## Centre potential of a fully depleted rectangular body

**Premises and sign.** The body occupies $|x|\le W/2$, $|y|\le H/2$ and is uniform along its length. Ionised acceptors of density $N$ give the uniform charge density $-qN$, mobile carriers are left out, and the permittivity is $\varepsilon_s$. The gate surrounds the body and holds its whole surface at one potential $\psi_s$. With $u=\psi_s-\psi$, Poisson's equation becomes

$$\frac{\partial^2u}{\partial x^2}+\frac{\partial^2u}{\partial y^2}=-\frac{qN}{\varepsilon_s},\qquad u=0\ \text{on all four faces}.$$

The centre drop is $u(0,0)$. For donors $\psi-\psi_s$ takes the place of $u$.

### Wrong attempt: adding two parabolas

*This attempt is wrong.* Between two gates a distance $W$ apart, the drop is $u_W=\frac{qN}{2\varepsilon_s}\left(\frac{W^2}{4}-x^2\right)$. Between the other pair it is $u_H=\frac{qN}{2\varepsilon_s}\left(\frac{H^2}{4}-y^2\right)$. Both pairs are present, so the drops add:

$$u=u_W+u_H,\qquad u(0,0)=\frac{qN}{8\varepsilon_s}\left(W^2+H^2\right).\qquad\text{(wrong)}$$

For a square silicon wire of side 10 nm, doped to 10¹⁸ cm⁻³, this gives 38.7 mV. The static dielectric constant is 11.7 at 300 K (compiled value, Ioffe Institute).

### The symptom

**Look at a face.** At the middle of the face $x=W/2$, the sum leaves $u=qNH^2/(8\varepsilon_s)$, which is 19.3 mV for this wire. The premise demands zero there.

**Look at the centre.** The difference $u_W-u$, with $u$ the true solution, has zero Laplacian and is nowhere negative on the boundary. By the maximum principle it is nowhere negative inside. The true centre drop therefore cannot exceed $qNW^2/(8\varepsilon_s)$, nor, by the same argument, $qNH^2/(8\varepsilon_s)$. The sum exceeds both.

### The faulty line

**"Both pairs are present, so the drops add."** Superposition adds the charges and the boundary values along with the potentials. Each parabola already carries the full charge, so

$$\nabla^2(u_W+u_H)=-\frac{2qN}{\varepsilon_s}.$$

**Halving the sum is no cure.** It restores the charge but leaves the faces at a varying potential. For the square it gives 19.3 mV at the centre, still above the value derived below.

### The mended derivation

**Keep one parabola and correct its boundary values.** Write $u=u_W-v$. Then $\nabla^2v=0$, with $v=0$ on $x=\pm W/2$ and $v=u_W$ on $y=\pm H/2$.

**Why odd cosines.** The problem is even in $x$, and $\cos(a_kx)$ vanishes at $x=\pm W/2$ when $a_k=(2k+1)\pi/W$, $k=0,1,2,\dots$ Two integrations by parts give the coefficients

$$\frac{2}{W}\int_{-W/2}^{W/2}\left(\frac{W^2}{4}-x^2\right)\cos(a_kx)\,dx=\frac{8(-1)^k}{Wa_k^3}=\frac{8W^2(-1)^k}{\pi^3(2k+1)^3}.$$

**Why hyperbolic cosines.** Zero Laplacian and evenness in $y$ pair $\cos(a_kx)$ with $\cosh(a_ky)$. Dividing by the value at $y=H/2$ matches the boundary:

$$v=\frac{4qNW^2}{\pi^3\varepsilon_s}\sum_{k=0}^{\infty}\frac{(-1)^k}{(2k+1)^3}\cos(a_kx)\frac{\cosh(a_ky)}{\cosh(a_kH/2)}.$$

**Why the sum may be trusted.** Its terms are bounded by a constant times $(2k+1)^{-3}$, so it converges uniformly up to the faces. For $|y|<H/2$ the hyperbolic ratio decays exponentially with $k$, which permits differentiation term by term. The maximum principle makes the solution unique.

**Set $x=y=0$.**

$$\boxed{u(0,0)=\frac{qNW^2}{8\varepsilon_s}\left\{1-\frac{32}{\pi^3}\sum_{k=0}^{\infty}\frac{(-1)^k}{(2k+1)^3}\,\operatorname{sech}\frac{(2k+1)\pi H}{2W}\right\}}$$

**The tall limit.** The sum is bounded in magnitude by $\operatorname{sech}(\pi H/2W)\sum_k(2k+1)^{-3}$. This vanishes as $H/W\to\infty$, leaving the double-gate drop $qNW^2/(8\varepsilon_s)$.

**The hidden symmetry.** The formula treats $W$ and $H$ differently, but exchanging them solves the same boundary problem. Uniqueness makes the two forms equal. For $H/W\to0$ at fixed $H$, the drop therefore tends to $qNH^2/(8\varepsilon_s)$.

**How many terms.** The terms alternate in sign and shrink in magnitude, so the first omitted term bounds the truncation error. For the square wire, stopping at $k=0$ changes the centre drop by 0.013 mV.

### Size of the error

For $H=W$ the bracket equals 0.5894. The silicon wire gives:

| Calculation | Centre drop (mV) |
|---|---:|
| Sum of two parabolas (wrong) | 38.7 |
| Two-dimensional solution | 11.4 |
| Excess | 27.3 |

The wrong result is 3.39 times the correct one. For a square this factor is independent of side, doping and permittivity, because both drops scale as $qNW^2/\varepsilon_s$.

The plot below shows the centre drop against $H/W$ at fixed $W$, in units of $qNW^2/(8\varepsilon_s)$. The two-dimensional solution stays below both single-parabola drops and approaches the smaller one as the section becomes flat or tall. The wrong sum lies above both, and its ratio to the true drop is smallest for the square.

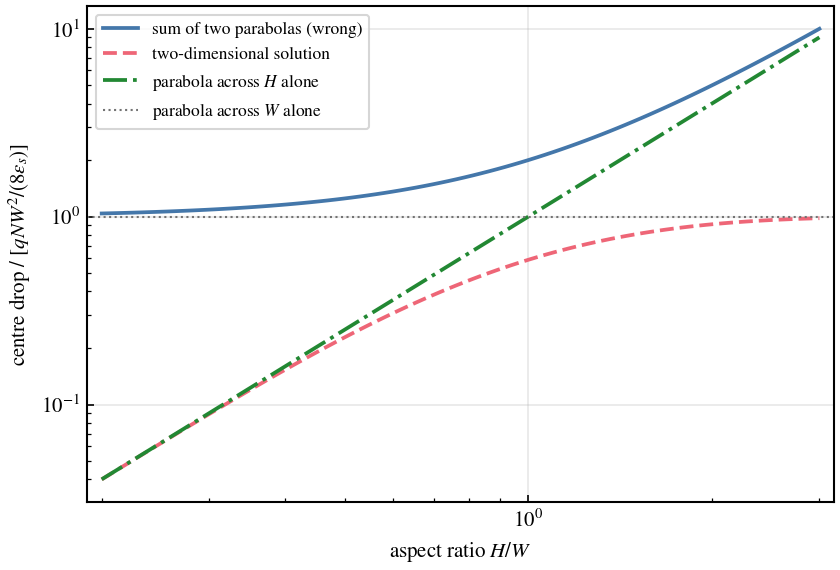

